# How much pairing energy survives the changeover?

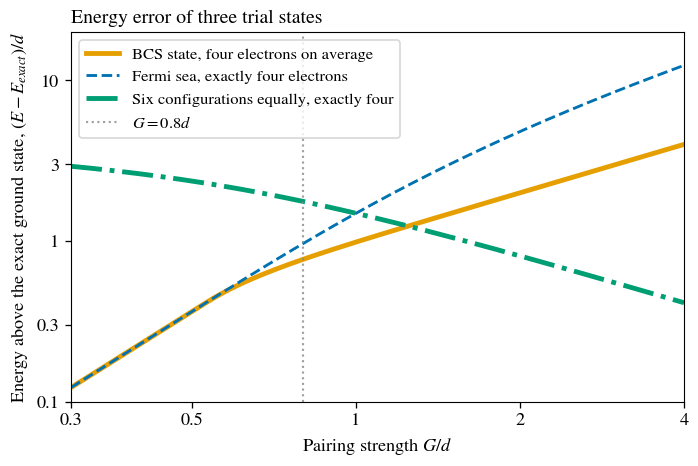

Four electrons occupy four model levels spaced by $d$; an attraction $G$ moves pairs between them. Exact diagonalization sets the zero of energy. The blue curve is therefore the correlation energy: what the exact state gains over the Fermi sea.

## Reading at the crossing

Find where orange meets teal, then go straight up to blue. I read $1.2\pm0.1$ at the crossing and $2.2\pm0.2$ above it, in units of $d$. The fraction of correlation energy recovered by either lower state is

$$f=1-\frac{1.2}{2.2}\approx0.45\pm0.07,$$

combining independent reading errors. Even the best of the three states probably misses about half the gain here.

## Choosing a state

- **Left of the orange–blue split:** use the Fermi sea. BCS reduces to it, so the simpler description costs nothing.
- **Between the split and the teal crossing:** BCS has the lowest energy, though it fixes the electron number only on average.
- **Beyond that crossing:** weight all six placements of two pairs equally. Level spacing matters less as $G/d$ grows; at the right edge, $1-0.4/12$ gives about 97% recovery.

The lowest available error peaks at the orange–teal crossing, between the regimes that the simple states describe well.